## Depth-dependent visibility of standing waves in an absorbing resist

Light that crosses a resist film and returns from the layers beneath it interferes with the light still on its way down. The contrast of the resulting fringes varies with height. For a film with intensity absorption coefficient $\alpha$ above a lower boundary of amplitude reflectance $r$, the local visibility at height $h$ is

$$
V(h)=\operatorname{sech}\!\left(\alpha h+\ln\frac{1}{|r|}\right).
$$

The derivation below obtains this law from the wave equation and shows that the reflectance of the resist's top surface drops out of it.

### Premises and conventions

1. The resist is a homogeneous, isotropic, nonmagnetic, linear film that fills $0\le h\le D$. The height $h$ is measured upward from the lower boundary of the resist. The optical constants stay fixed during the exposure.
2. The light is monochromatic, with vacuum wavelength $\lambda$, angular frequency $\omega$ and vacuum wavenumber $k=2\pi/\lambda=\omega/c$. It arrives from above at normal incidence, and all layers are plane and parallel. The field is linearly polarised along one fixed direction in the plane of the film.
3. The real electric field is $\operatorname{Re}[E(h)e^{-i\omega t}]$. With this sign of the time factor, the complex refractive index of the resist is $N=n+i\kappa$ with $n>0$ and $\kappa>0$.
4. Everything below the resist, including any bottom coating, is linear and is represented by one complex number $r=|r|e^{i\varphi}$. It is the ratio of the upgoing to the downgoing electric field at $h=0$, both taken inside the resist. We assume $0<|r|<1$. The intensity reflectance of the lower boundary is defined as $R_b=|r|^2$.
5. The layers above the resist are linear as well. Their internal amplitude reflectance, seen from inside the resist at $h=D$, is $r_t$, and their amplitude transmittance into the resist is $t$.

### The field in the film

Under premises 1 to 3, Maxwell's equations reduce to

$$
\frac{d^2E}{dh^2}+k^2N^2E=0 .
$$

Its two independent solutions are $e^{-ikNh}$ and $e^{+ikNh}$. Combined with $e^{-i\omega t}$, the first has phase $-(knh+\omega t)$ and travels downward. The second has phase $knh-\omega t$ and travels upward. Let $A$ be the downgoing amplitude at $h=0$. By the definition of $r$, the upgoing amplitude there is $rA$, so

$$
E(h)=A\left(e^{-ikNh}+r\,e^{ikNh}\right).
$$

The moduli of the two terms follow from $N=n+i\kappa$:

$$
\left|e^{-ikNh}\right|=e^{k\kappa h},\qquad \left|r\,e^{ikNh}\right|=|r|\,e^{-k\kappa h}.
$$

Each wave weakens along its own direction of travel. Over a path $s$ its amplitude falls by $e^{-k\kappa s}$ and its squared amplitude by $e^{-2k\kappa s}$. The intensity absorption coefficient is therefore

$$
\alpha=2k\kappa=\frac{4\pi\kappa}{\lambda},
$$

and the corresponding amplitude coefficient is $\alpha/2$.

### Why the squared field is the relevant quantity

The exposure is driven by absorbed energy, so the fringes of interest are those of the absorbed power density $w$. We show that $w$ is proportional to $|E|^2$ even when two counterpropagating waves are present.

Faraday's law gives the magnetic field $H=E'/(i\omega\mu_0)$, where the prime denotes $d/dh$. The time-averaged upward energy flux is

$$
S=\tfrac12\operatorname{Re}(EH^*)=\frac{1}{2\omega\mu_0}\operatorname{Im}(E^*E').
$$

Differentiate this expression. The term $E'^*E'$ is real and contributes nothing to the imaginary part. The wave equation replaces $E''$ by $-k^2N^2E$. Hence

$$
w=-\frac{dS}{dh}=\frac{k^2}{2\omega\mu_0}\operatorname{Im}(N^2)\,|E|^2=\omega\varepsilon_0 n\kappa\,|E|^2,
$$

where $\operatorname{Im}(N^2)=2n\kappa$ and $k^2=\omega^2\varepsilon_0\mu_0$ were used. The prefactor does not depend on $h$. The visibility of the absorbed power density, and of the absorbed dose at constant optical constants, is therefore the visibility of

$$
I(h)=|E(h)|^2 .
$$

### The standing-wave pattern

Expand the square of the two-wave field:

$$
I(h)=|A|^2\left[e^{2k\kappa h}+|r|^2e^{-2k\kappa h}+2\operatorname{Re}\!\left(\left(e^{-ikNh}\right)^*r\,e^{ikNh}\right)\right].
$$

The conjugate in the last term is $e^{ikN^*h}$, so the exponents add to $ik(N+N^*)h=2iknh$. The imaginary part of $N$ cancels. With

$$
\Psi(h)=2knh+\varphi,
$$

the pattern becomes

$$
I(h)=|A|^2\left[e^{\alpha h}+|r|^2e^{-\alpha h}+2|r|\cos\Psi(h)\right].
$$

The interference term has the same amplitude, $2|r||A|^2$, at every height. One wave gains with height the factor that the other loses, and their product stays constant. The depth dependence of the contrast comes from the first two terms.

To combine these terms, define

$$
u(h)=\alpha h+\ln\frac1{|r|}.
$$

Then $e^{u}=e^{\alpha h}/|r|$ and $e^{-u}=|r|e^{-\alpha h}$, which gives

$$
e^{\alpha h}+|r|^2e^{-\alpha h}=|r|\left(e^{u}+e^{-u}\right)=2|r|\cosh u .
$$

The whole pattern takes the compact form

$$
I(h)=C\left[\cosh u(h)+\cos\Psi(h)\right],\qquad C=2|r||A|^2 .
$$

### Local visibility

At a given height the cosine of the phase can lie anywhere between $-1$ and $+1$. Replacing it by these limits gives the upper and lower envelopes of the pattern:

$$
I_\pm(h)=C\left[\cosh u(h)\pm1\right].
$$

The local visibility is defined from the two envelopes at the same height:

$$
V(h)=\frac{I_+(h)-I_-(h)}{I_+(h)+I_-(h)} .
$$

The numerator is $2C$ and the denominator is $2C\cosh u$. Therefore

$$
\boxed{V(h)=\frac{1}{\cosh u(h)}=\operatorname{sech}\!\left(\alpha h+\ln\frac1{|r|}\right)}
$$

The same result can be read in terms of a local reflectance. At height $h$ the ratio of the upgoing to the downgoing amplitude has modulus

$$
\rho(h)=|r|e^{-\alpha h}=e^{-u(h)},
$$

and the visibility is

$$
V(h)=\frac{2\rho(h)}{1+\rho(h)^2}.
$$

The exponent in $\rho$ is $\alpha h$ because the light that returns to height $h$ has travelled an additional path $2h$ with the amplitude coefficient $\alpha/2$. The ratio of the envelopes is

$$
\frac{I_+}{I_-}=\frac{\cosh u+1}{\cosh u-1}=\left(\frac{1+\rho}{1-\rho}\right)^2 .
$$

### Independence of the top surface

The amplitude $A$ still has to be connected to the incident field. Let $E_0$ be the incident amplitude at the top of the layer stack. Just inside the resist at $h=D$, the downgoing wave consists of transmitted incident light and of upgoing light reflected back by the top surface:

$$
Ae^{-ikND}=tE_0+r_t\,rAe^{ikND}.
$$

Solve for $A$, provided that the denominator below is not zero:

$$
A=\frac{tE_0\,e^{ikND}}{1-r_t r\,e^{2ikND}} .
$$

For a bare resist surface under a transparent medium of real index $n_0$, continuity of $E$ and $E'$ gives

$$
t=\frac{2n_0}{n_0+N},\qquad r_t=\frac{N-n_0}{N+n_0}.
$$

All repeated reflections between the two boundaries are contained in $A$. They can change the common factor $C$, and with it the level of $I$ at every height in the same proportion. The factor $C$ cancels in $V$. At fixed $r$, $\alpha$ and $h$, the visibility thus depends neither on $r_t$ and $t$ nor on the film thickness $D$. A top coating or a change of thickness can alter the coupled dose but leaves the local visibility at a fixed height above the lower boundary unchanged.

### Envelopes and actual extrema

The envelopes compare two values at one height, whereas neighbouring maxima and minima of $I(h)$ lie at different heights. The compact form of the pattern connects the two descriptions. Its derivative is

$$
\frac{dI}{dh}=C\left[\alpha\sinh u-2kn\sin\Psi\right].
$$

Since $\alpha/(2kn)=\kappa/n$, stationary points satisfy

$$
\sin\Psi=s,\qquad s=\frac{\kappa}{n}\sinh u .
$$

They require $s\le1$. At such a point $\cos\Psi=\pm\sqrt{1-s^2}$, so the stationary values are

$$
I=C\left[\cosh u\pm\sqrt{1-s^2}\right].
$$

The second derivative is $C[\alpha^2\cosh u-4k^2n^2\cos\Psi]$. It is positive for the lower sign, which therefore gives minima. The upper sign gives maxima when

$$
\sqrt{1-s^2}>\left(\frac{\kappa}{n}\right)^2\cosh u .
$$

The extrema thus reach the fraction $\sqrt{1-s^2}$ of the envelope excursion about the local mean $C\cosh u$. The phase $\Psi$ advances by $2\pi$ over the height

$$
\Lambda=\frac{\lambda}{2n}.
$$

### Consequences for the depth profile

At the lower boundary, $h=0$ and

$$
V(0)=\frac{2|r|}{1+|r|^2}.
$$

Above it, differentiation of $\ln V=-\ln\cosh u$ gives

$$
\frac{d\ln V}{dh}=-\alpha\tanh u .
$$

Since $u>0$ for $|r|<1$, the visibility decreases steadily with height. Its relative rate of decrease is smaller than $\alpha$, because $\tanh u<1$. The ratio to the value at the bottom is

$$
\frac{V(h)}{V(0)}=e^{-\alpha h}\,\frac{1+|r|^2}{1+|r|^2e^{-2\alpha h}}\ge e^{-\alpha h}.
$$

The decrease has a simple origin in the compact form. The interference amplitude $C$ is constant, while the local mean $C\cosh u$ grows with height. Absorption lowers the contrast toward the top by making the upgoing wave weaker relative to the downgoing one, as the amplitude ratio $\rho(h)=|r|e^{-\alpha h}$ shows.

The relative rate of decrease, $\alpha\tanh u$, depends on the lower boundary through $u$; the figure shows this by plotting $V$ on a logarithmic scale against $\alpha h$ for three fixed values of $|r|$. With the strongest reflection the curve starts almost level and steepens with height, whereas with the weakest it is nearly straight from the bottom. Higher up, the three curves approach the same slope, that of $e^{-\alpha h}$.

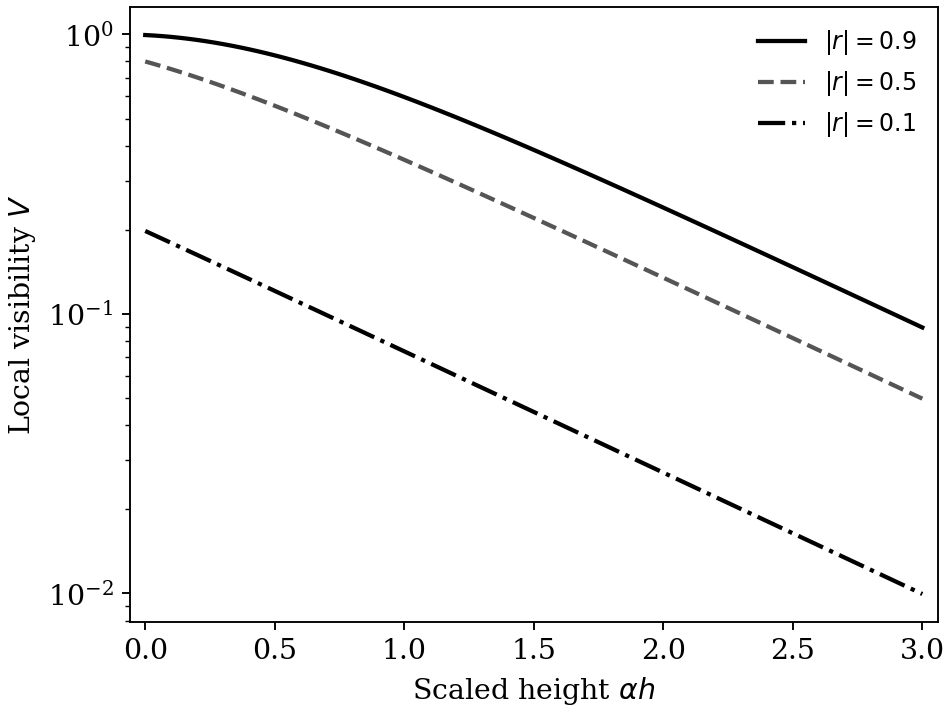

The law can also be inverted. The height at which the visibility has fallen to a chosen value $V_*$ with $V(D)\le V_*\le V(0)$ is

$$
h_*=\frac1\alpha\left[\operatorname{arcosh}\frac1{V_*}-\ln\frac1{|r|}\right].
$$

The positive branch of the inverse hyperbolic cosine is required because $u>0$.

### Numerical illustration: a model KrF resist over a bottom coating

Consider a model resist exposed at $\lambda=$ 248 nm over a bottom coating with an intensity reflectance of 1 percent, seen from inside the resist. The assumed resist parameters are a refractive index $n=$ 1.8, an absorption coefficient $\alpha=$ 5000 cm$^{-1}$ and a thickness $D=$ 500 nm. The results belong to this model.

**Input to the law.** The amplitude reflectance is the square root of the intensity reflectance:

$$
|r|=\sqrt{R_b}.
$$

This gives $|r|=$ 0.100 and $\ln(1/|r|)=$ 2.30. Across the full film, $\alpha D=$ 0.250. The argument of the hyperbolic secant therefore rises from 2.30 at the bottom to 2.55 at the top.

**Depth profile.** The law and the envelope ratio give the following values. The last column is the local mean divided by its value at the bottom, $\cosh u(h)/\cosh u(0)$.

| Height $h$ (nm) | Visibility $V$ | Envelope ratio $I_+/I_-$ | Relative local mean |
|---|---|---|---|
| 0 | 0.198 | 1.49 | 1 |
| 250 | 0.175 | 1.42 | 1.13 |
| 500 | 0.155 | 1.37 | 1.28 |

A reflectance of 1 percent in intensity thus produces a visibility of 19.8 percent at the bottom of the resist, because the interference term is linear in the reflected amplitude. From bottom to top the visibility falls by 21.8 percent of its initial value. It reaches a chosen value $V_*=$ 0.17 at $h_*=$ 310 nm.

**Extrema.** The fringe period is $\Lambda=$ 68.9 nm. From $\kappa=\alpha\lambda/(4\pi)$ one obtains $\kappa=$ 0.00987. At the top of the film $s=$ 0.0350, and extrema there would reach the fraction 0.99939 of the envelope excursion. Both $s$ and $\cosh u$ increase with height, so the fraction is at least this large throughout the film. The condition for maxima holds at the top, and therefore at every height in the film.

**Influence of the top surface.** Let the medium above the resist have the assumed index $n_0=$ 1. The bare surface then has $|r_t|=$ 0.286. Repeated reflections multiply the level of the whole pattern by

$$
G=\frac{1}{\left|1-r_t r e^{2ikND}\right|^2}.
$$

With $q=|r_t||r|e^{-\alpha D}$, the triangle inequality places $G$ between $(1+q)^{-2}$ and $(1-q)^{-2}$, which are 0.957 and 1.05 here. The phase of $r_t r e^{2ikND}$ determines where $G$ lies in this interval. For a top surface with $r_t=0$, $G=1$. In every one of these cases the visibility is 0.198 at the bottom of the resist and 0.155 at its top.